# Weighted desirability optimum on a linear trade-off

## Statement

Let $n\ge2$ responses have desirabilities $0<d_i\le1$, weights $w_i>0$ and costs $c_i>0$. Put $p_i=w_i/\sum_j w_j$. Under $\sum_i c_id_i=1$, the weighted geometric mean $D=\prod_i d_i^{p_i}$ is largest at

$$d_i^*=\frac{p_i}{c_i},\qquad D^*=\prod_i\left(\frac{p_i}{c_i}\right)^{p_i},$$

provided $p_i\le c_i$ for every $i$. Each response takes the budget share $c_id_i^*=p_i$.

For the regimes of response 1, define $r=w_1/\sum_{j\ge2}w_j$, $q_j=w_j/\sum_{k\ge2}w_k$ and $L=\sum_{j\ge2}q_j\ln(q_j/c_j)$, and assume $q_j\le c_j$ for $j\ge2$. Then $p_1=r/(1+r)$, and:

| Regime | Optimum |
|---|---|
| $r\to0$ | $d_1=(r-r^2+\dots)/c_1$, $\ \ln D^*=L+r\ln r-r(1+L+\ln c_1)+\dots$ |
| $r\to\infty$, $c_1\ge1$ | $d_1=(1-1/r+\dots)/c_1$, $\ \ln D^*=-\ln c_1-(\ln r)/r+(L+\ln c_1-1)/r+\dots$ |
| $r\ge c_1/(1-c_1)$, $c_1<1$ | $d_1=1$, $\ \ln D^*=[L+\ln(1-c_1)]/(1+r)$ |
| $c_1\ge p_1$ | $d_1=p_1/c_1$, $\ D^*\propto c_1^{-p_1}$ |
| $c_1\to0$ | $d_1=1$, $\ D^*=e^{(1-p_1)L}[1-(1-p_1)c_1+\dots]$ |

For $c_1>1/2$, the budget shares of response 1 and of all others cross at $r=1$. The cap $d_1=1$ sets in at $c_1=p_1$.

## Dimensional analysis

For smaller-is-better responses $y_i$ with limit $U_i$ and target $T_i$, let $d_i=(U_i-y_i)/(U_i-T_i)$. A trade-off $\sum_i a_i(U_i-y_i)=B$ gives the dimensionless costs $c_i=a_i(U_i-T_i)/B$. Hence

$$U_i-y_i^*=p_iB/a_i .$$

While no cap is reached, the optimal setting does not depend on the targets. All $d_i^*$ and $D^*$ grow in proportion to $B$ until $B$ has risen by the factor $\min_i(c_i/p_i)$.

## Proof

**Optimum.** The weighted arithmetic–geometric mean inequality gives

$$\prod_i\left(\frac{c_id_i}{p_i}\right)^{p_i}\le\sum_i p_i\frac{c_id_i}{p_i}=1,$$

with equality when all ratios $c_id_i/p_i$ are equal. The constraint makes them 1.

**Cap.** Let $c_1<p_1$ and fix $d_1=x\le1$. The same inequality, applied to the remaining budget $1-c_1x$, gives $d_j=q_j(1-c_1x)/c_j\le1$ and

$$\ln D=p_1\ln x+(1-p_1)[L+\ln(1-c_1x)],\qquad \frac{d\ln D}{dx}=\frac{p_1-c_1x}{x(1-c_1x)}>0 .$$

So $x=1$ is best. Expanding $(1-c_1)^{1-p_1}$ gives the last table row.

**Weights.** Without a cap, inserting $p_1=r/(1+r)$ and $p_j=q_j/(1+r)$ gives

$$\ln D^*=\frac{L+r\ln(r/c_1)}{1+r}-\ln(1+r),$$

whose expansions in $r$ and $1/r$ are the first two rows.

**Crossover.** At $c_1=p_1$ both branches have slope $d\ln D^*/dc_1=-1$. The second derivative is larger on the uncapped side by $1/[p_1(1-p_1)]$.

## Numbers for an EUV resist model

Sensitivity is expressed by the required dose. All weights, costs, limits and targets below are assumed.

| Response | $w_i$ | $c_i$ | $U_i$ | $T_i$ | $d_i^*$ | $y_i^*$ |
|---|---|---|---|---|---|---|
| Dose (J/m²) | 1 | 0.6 | 500 | 200 | 0.333 | 400 |
| Half-pitch (nm) | 2 | 0.8 | 18 | 12 | 0.500 | 15 |
| Line-edge roughness (nm) | 2 | 0.9 | 4.0 | 1.5 | 0.444 | 2.89 |

The optimum is $D^*=$ 0.440. With dose as response 1, $r=$ 0.250, and the two-term small-$r$ formula gives $d_1=$ 0.312. The dose reaches its target when its weight rises to 6, at $r=$ 1.50, or when its cost falls to 0.200, the other inputs being fixed. If instead $B$ grows, half-pitch reaches its target first, at a factor of 2.

The optimal desirabilities $d_i$ of the three responses are plotted against the dose weight $w_1$, with the other weights fixed at $w_2=$ 2 and $w_3=$ 2 and the costs at $c_1=$ 0.6, $c_2=$ 0.8 and $c_3=$ 0.9. As $w_1$ grows, the dose desirability rises at the expense of the other two until it reaches its cap at $w_1=$ 6. Beyond the cap all three stay constant, so further weight on the dose no longer changes the optimal setting.

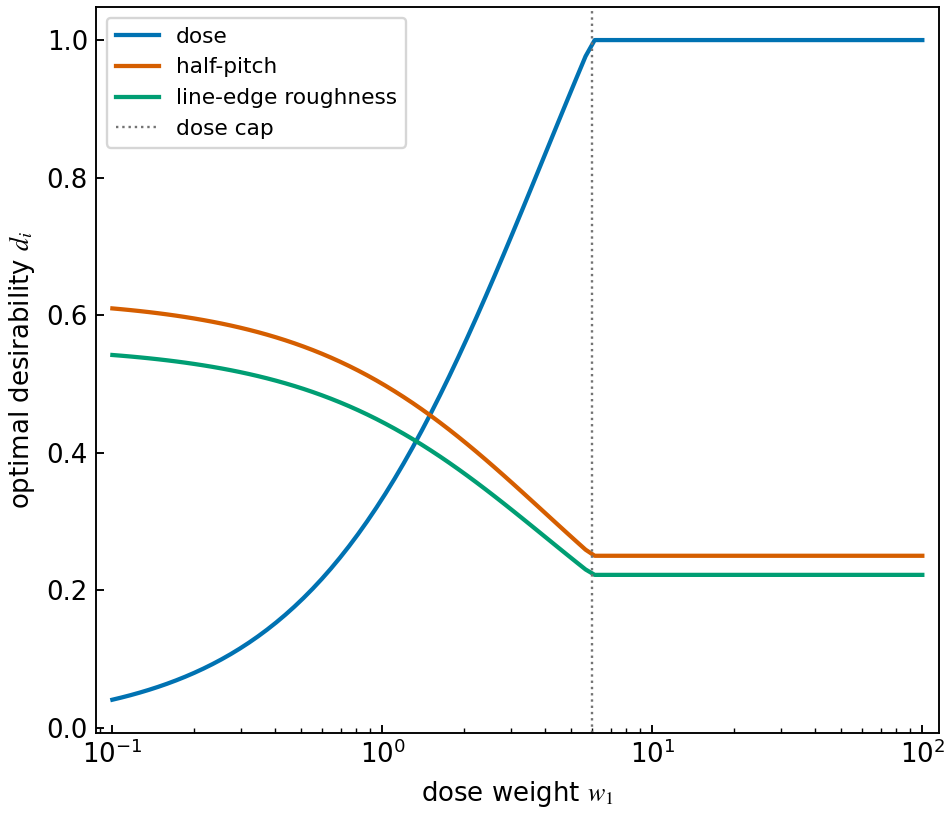

